\section*{Fermi-level pinning and residual holes in carbon-doped GaN}

We derive the Fermi level and the free-hole density of a semiconductor in which acceptors with one deep level outnumber the donors. We then bound the error of the closed formulas and evaluate them for a model of lightly doped GaN:C.

\subsection*{Premises and conventions}

Levels are electron energies measured from the valence-band maximum $E_v$. The conduction-band minimum lies at the band gap $E_g$, and the Fermi level lies at $\varepsilon=E_F-E_v$. The temperature is $T>0$, Boltzmann's constant is $k$, and the elementary charge is $q>0$. The model has five premises.

\begin{enumerate}
\item The material is uniform, in thermal equilibrium and locally neutral. Its charges are free electrons of density $n$, free holes of density $p$, and the two kinds of defect that follow.
\item The acceptors, which stand for carbon, have density $N_A$. Each is either neutral, with $g_0$ states of equal energy, or singly negative, with $g_-$ states of equal energy. Moving an electron from the valence-band maximum onto a neutral acceptor costs the energy $E_A$, with $0<E_A<E_g$. The degeneracy factor is $g=g_0/g_-$, and it is not absorbed into $E_A$.
\item The donors have density $N_D$. Each is either singly positive, with one state, or neutral, with $g_D$ states of equal energy. Their level lies $E_D$ below the conduction-band minimum.
\item The defects are independent of one another, and their densities are fixed, with $N_A>N_D>0$. The acceptor excess is $\Delta=N_A-N_D$.
\item The bands are parabolic and spin-degenerate, with density-of-states masses $m_h$ and $m_c$ for the valence and conduction band. The free carriers form ideal Fermi gases.
\end{enumerate}

Two further conditions, which say how deep the level has to be, come out of the derivation and are collected in \eqref{eq:valid}.

\subsection*{Occupation of the defects}

An acceptor exchanges electrons with the rest of the crystal at the chemical potential $E_F$. In the grand canonical ensemble, a state with energy $E$ and $N$ electrons has the weight $\exp[-(E-NE_F)/kT]$. A negative acceptor holds one electron more than a neutral one, and its energy is higher by $E_v+E_A$. If each neutral state is given unit weight, the neutral states together weigh $g_0$ and the negative states together weigh $g_-\exp[(\varepsilon-E_A)/kT]$. The ionised fraction is therefore
\begin{equation}
f(\varepsilon)=\frac{N_A^-}{N_A}
=\frac{g_-e^{(\varepsilon-E_A)/kT}}{g_0+g_-e^{(\varepsilon-E_A)/kT}}
=\frac{1}{1+g\,e^{(E_A-\varepsilon)/kT}} .
\label{eq:f}
\end{equation}
It rises steadily from 0 to 1 as $\varepsilon$ increases. The density of neutral acceptors is $N_A^0=N_A-N_A^-$, so \eqref{eq:f} gives $N_A^0/N_A^-=g\exp[(E_A-\varepsilon)/kT]$. Taking the logarithm expresses the Fermi level through the two populations:
\begin{equation}
\varepsilon=E_A+kT\ln\frac{g\,N_A^-}{N_A^0} .
\label{eq:ratio}
\end{equation}

For a donor the neutral state is the one with the extra electron, at the level $E_g-E_D$. The positive state weighs 1 and the neutral states weigh $g_D\exp[(\varepsilon-E_g+E_D)/kT]$. The density of neutral donors is then
\begin{equation}
N_D^0(\varepsilon)=\frac{N_D}{1+g_D^{-1}\,e^{(E_g-E_D-\varepsilon)/kT}} ,
\label{eq:donor}
\end{equation}
which also rises with $\varepsilon$. The remaining $N_D-N_D^0$ donors per unit volume are positive.

\subsection*{Free carriers}

A valence-band state at a depth $E$ below $E_v$ is empty with the probability $1/[1+e^{(E+\varepsilon)/kT}]$. Integrating this over the parabolic density of states gives
\begin{equation}
p(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m_h}{\hbar^2}\right)^{3/2}
\int_0^\infty\frac{\sqrt{E}\,dE}{1+e^{(E+\varepsilon)/kT}} ,
\label{eq:pfd}
\end{equation}
which falls as $\varepsilon$ increases. With $y=e^{-(E+\varepsilon)/kT}$ the probability is $y/(1+y)$, and the Boltzmann approximation replaces it by $y$. Substituting $x=E/kT$ and using $\int_0^\infty\sqrt{x}\,e^{-x}dx=\sqrt{\pi}/2$, we obtain the Boltzmann density
\begin{equation}
p_B(\varepsilon)=N_v\,e^{-\varepsilon/kT},
\qquad
N_v=2\left(\frac{m_hkT}{2\pi\hbar^2}\right)^{3/2} .
\label{eq:pb}
\end{equation}
Throughout the band $0<y\le e^{-\varepsilon/kT}$. The factor $1/(1+y)$ that was dropped thus lies between $1/(1+e^{-\varepsilon/kT})$ and 1, and
\begin{equation}
\frac{p_B}{1+e^{-\varepsilon/kT}}\le p\le p_B .
\label{eq:pbound}
\end{equation}
The same steps in the conduction band show that $n$ rises with $\varepsilon$ and obeys
\begin{equation}
n\le n_B(\varepsilon)=N_c\,e^{-(E_g-\varepsilon)/kT},
\qquad
N_c=2\left(\frac{m_ckT}{2\pi\hbar^2}\right)^{3/2} .
\label{eq:nb}
\end{equation}

\subsection*{Charge neutrality}

The charge density divided by $q$ is $Q=p+(N_D-N_D^0)-n-N_A^-$. We gather the free carriers and the neutral donors into one term $\delta$:
\begin{equation}
Q(\varepsilon)=N_D+\delta(\varepsilon)-N_Af(\varepsilon),
\qquad
\delta=p-n-N_D^0 .
\label{eq:Q}
\end{equation}
Since $p$ falls while $n$, $N_D^0$ and $f$ rise, both $\delta$ and $Q$ are strictly decreasing functions of $\varepsilon$. For $\varepsilon\to-\infty$ the holes make $Q$ positive, and for $\varepsilon\to+\infty$ the electrons make it negative. Being continuous, $Q$ has one zero and no other. This zero is the equilibrium Fermi level $\varepsilon_*$, and we write $\delta_*=\delta(\varepsilon_*)$.

At the zero, $N_A^-=N_D+\delta_*$ and hence $N_A^0=\Delta-\delta_*$. Inserting these populations in \eqref{eq:ratio} gives
\begin{equation}
\varepsilon_*=E_A+kT\ln\frac{g\,(N_D+\delta_*)}{\Delta-\delta_*} .
\label{eq:full}
\end{equation}
No approximation beyond the five premises has entered this equation. It is implicit, because $\delta_*$ depends on $\varepsilon_*$.

\subsection*{The pinned solution}

Suppose that $|\delta_*|$ is small compared with both $N_D$ and $\Delta$; the next section gives a sufficient condition for this. Setting $\delta_*=0$ means that every donor has passed its electron to an acceptor, so that $N_A^-=N_D$ and $N_A^0=\Delta$. Equation \eqref{eq:full} becomes explicit:
\begin{equation}
\boxed{\;E_F-E_v\simeq\varepsilon_0=E_A+kT\ln\frac{g\,N_D}{N_A-N_D}\;}
\label{eq:EF}
\end{equation}
The residual hole density follows by inserting $\varepsilon_0$ in \eqref{eq:pb}. The exponential of the negative logarithm is $\Delta/(gN_D)$, and so
\begin{equation}
\boxed{\;p\simeq p_0=\frac{N_v}{g}\,\frac{N_A-N_D}{N_D}\,e^{-E_A/kT}\;}
\label{eq:p0}
\end{equation}
The holes have been left out of the charge balance, but their density is not zero: the two defect populations set the Fermi level, and the Fermi level sets $p$.

\subsection*{Error bound and range of validity}

By construction $N_Af(\varepsilon_0)=N_D$, so \eqref{eq:Q} gives $Q(\varepsilon_0)=\delta_0$, where $\delta_0=\delta(\varepsilon_0)$. If $\delta_0>0$, the zero of the decreasing function $Q$ lies above $\varepsilon_0$. Then $\delta_*<\delta_0$ because $\delta$ decreases, and $\delta_*=N_Af(\varepsilon_*)-N_D>0$ because $f$ increases. If $\delta_0<0$, all these inequalities are reversed, and if $\delta_0=0$, then $\varepsilon_*=\varepsilon_0$. In each case $|\delta_*|\le|\delta_0|$. The triangle inequality, with \eqref{eq:pbound} and \eqref{eq:nb}, now gives
\begin{equation}
|\delta_*|\le S,
\qquad
S=p_0+n_B(\varepsilon_0)+N_D^0(\varepsilon_0) .
\label{eq:S}
\end{equation}
All three terms of $S$ can be evaluated without solving the implicit equation. We measure their sum against the two acceptor populations by
\begin{equation}
\eta=\frac{S}{N_D}+\frac{S}{\Delta}=\frac{S\,N_A}{N_D\,\Delta} .
\label{eq:eta}
\end{equation}

Subtracting \eqref{eq:EF} from \eqref{eq:full} leaves
\begin{equation}
\frac{\varepsilon_*-\varepsilon_0}{kT}
=\ln\left(1+\frac{\delta_*}{N_D}\right)-\ln\left(1-\frac{\delta_*}{\Delta}\right) .
\label{eq:shift}
\end{equation}
For $|u|<1$, comparing the series of the logarithm with the geometric series gives $|\ln(1+u)|\le|u|/(1-|u|)$. Let $\eta<1$. The two ratios $|\delta_*|/N_D$ and $|\delta_*|/\Delta$ add up to at most $\eta$, so each denominator $1-|u|$ is at least $1-\eta$, and
\begin{equation}
|\varepsilon_*-\varepsilon_0|\le b\,kT,
\qquad
b=\frac{\eta}{1-\eta} .
\label{eq:b}
\end{equation}
This shift changes $\ln p_B$ by at most $b$. By \eqref{eq:pbound}, $\ln p$ differs from $\ln p_B$ by at most $\ln(1+e^{-\varepsilon_*/kT})\le e^{-\varepsilon_*/kT}$. Adding the two errors and using $\varepsilon_*\ge\varepsilon_0-b\,kT$ yields
\begin{equation}
\left|\ln\frac{p}{p_0}\right|\le b+e^{\,b-\varepsilon_0/kT} .
\label{eq:perr}
\end{equation}
Within the five premises, \eqref{eq:EF} and \eqref{eq:p0} therefore hold when
\begin{equation}
\eta\ll1
\qquad\text{and}\qquad
e^{-\varepsilon_0/kT}\ll1 .
\label{eq:valid}
\end{equation}
The first condition compares $S$ with $N_D$ and with $\Delta$ separately. Near compensation, where $\Delta<N_D$, the comparison with $\Delta$ is the stricter one.

\subsection*{Consequences}

\paragraph{Pinning.}
The densities enter \eqref{eq:EF} and \eqref{eq:p0} through the single ratio $r=\Delta/N_D$. Multiplying $N_A$ and $N_D$ by a common factor changes neither $\varepsilon_0$ nor $p_0$. A tenfold increase of $r$ lowers $\varepsilon_0$ by $kT\ln10$ and raises $p_0$ tenfold. The Fermi level is pinned in this sense: its distance from the acceptor level is $kT\ln(g/r)$, a logarithmic function of the doping. It lies above the level for $r<g$ and below it for $r>g$.

The response to added donors at fixed $N_A$ follows by differentiating \eqref{eq:EF}. With the ionised fraction $f_0=N_D/N_A$,
\begin{equation}
\frac{\partial\varepsilon_0}{\partial N_D}
=kT\left(\frac{1}{N_D}+\frac{1}{\Delta}\right)
=\frac{kT}{N_A\,f_0(1-f_0)} .
\label{eq:stiff}
\end{equation}
The product $f_0(1-f_0)$ is largest at $f_0=1/2$. At a given acceptor density the pinning is thus strongest when half of the acceptors are ionised.

\paragraph{Sensitivity of the hole density.}
The logarithmic derivatives of \eqref{eq:p0} are
\begin{equation}
\frac{\partial\ln p_0}{\partial\ln N_A}
=-\frac{\partial\ln p_0}{\partial\ln N_D}
=\frac{N_A}{\Delta} .
\label{eq:sens}
\end{equation}
A small relative change in either density is amplified in $p_0$ by the factor $N_A/\Delta$, which grows as $N_A$ approaches $N_D$.

\paragraph{Temperature dependence.}
Take $E_A$, $g$ and $m_h$ to be independent of temperature. Since $N_v\propto T^{3/2}$, the slope of an Arrhenius plot of $p_0$ is
\begin{equation}
E_{\mathrm{act}}=-\frac{d\ln p_0}{d(1/kT)}=E_A+\frac{3}{2}kT .
\label{eq:act}
\end{equation}
The ratio $r$ multiplies $p_0$ by a constant and so drops out of this slope, although it shifts the Fermi level.

\subsection*{Numerical illustration: lightly doped GaN:C near compensation}

Take $T=300$ K and $N_D=1.0 \times 10^{16}$ cm$^{-3}$, with the acceptors 10 percent above the donors. Then $N_A=1.1 \times 10^{16}$ cm$^{-3}$ and $\Delta=1.0 \times 10^{15}$ cm$^{-3}$. For the band gap of wurtzite GaN at this temperature we use the compiled value $E_g=3.44$ eV (Wing 2021).

The other parameters are assumed: $E_A=0.9$ eV and $g=4$ for the acceptor, $E_D=30$ meV and $g_D=2$ for the donor, and masses $m_h=1.5\,m_0$ and $m_c=0.2\,m_0$, where $m_0$ is the free-electron mass. The results below are those of this model.

The thermal energy is $kT=25.85$ meV. Equations \eqref{eq:pb} and \eqref{eq:nb} give $N_v=4.61 \times 10^{19}$ cm$^{-3}$ and $N_c=2.24 \times 10^{18}$ cm$^{-3}$. A fraction $f_0=0.909$ of the acceptors is ionised. In \eqref{eq:EF} the degeneracy contributes $kT\ln g=35.8$ meV and the compensation contributes $kT\ln(N_D/\Delta)=59.5$ meV. Both raise the Fermi level above the acceptor level, and \eqref{eq:EF} and \eqref{eq:p0} give
\begin{equation}
E_F-E_v=0.995\ \mathrm{eV},
\qquad
p=880\ \mathrm{cm^{-3}} .
\label{eq:numbers}
\end{equation}

To check the conditions \eqref{eq:valid}, we evaluate the other two terms of $S$. They are $n_B(\varepsilon_0)=1.9 \times 10^{-23}$ cm$^{-3}$ and $N_D^0(\varepsilon_0)=5.5 \times 10^{-25}$ cm$^{-3}$, so the holes dominate $S$. We find $\eta=9.6 \times 10^{-13}$ and $e^{-\varepsilon_0/kT}=1.9 \times 10^{-17}$, and both conditions are met. The bound \eqref{eq:perr} on $|\ln(p/p_0)|$ is $9.6 \times 10^{-13}$.

The acceptor excess is thus held almost entirely as neutral acceptors: the ratio of free holes to $\Delta$ is $8.8 \times 10^{-13}$. The Arrhenius slope \eqref{eq:act} is $0.939$ eV, which is smaller than $E_F-E_v$. The amplification factor in \eqref{eq:sens} is $N_A/\Delta=11$. Adding 1 percent more acceptors at fixed $N_D$ accordingly raises the hole density by 11 percent, while it lowers the Fermi level by 2.7 meV.

The Fermi level follows the straight lines of \eqref{eq:EF}, above $E_A$ for $r<g$ and below it for $r>g$, up to about 700 K, and then rises above them as the free holes begin to count in the charge balance. The figure compares $\varepsilon_0$ with the numerical zero $\varepsilon_*$ of \eqref{eq:Q}, taken with Boltzmann carrier densities, as functions of temperature for $r=0.1$ and $r=10$. The donor density is $N_D=1.0 \times 10^{16}$ cm$^{-3}$, and the band gap, levels, degeneracies and masses are held at the values above.

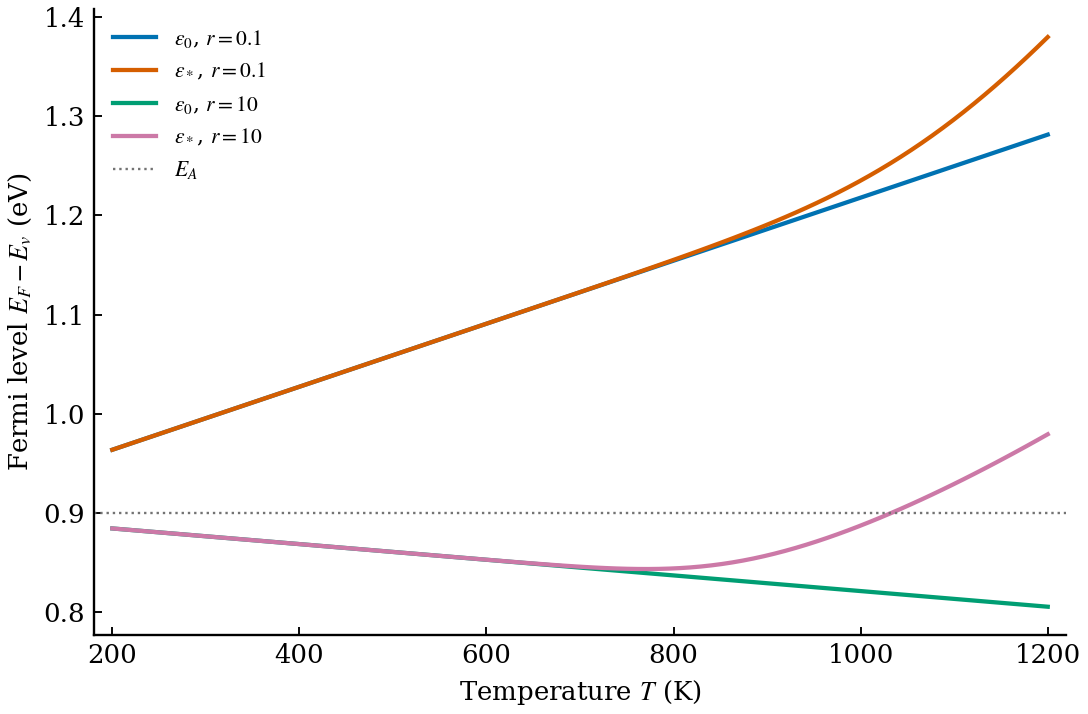

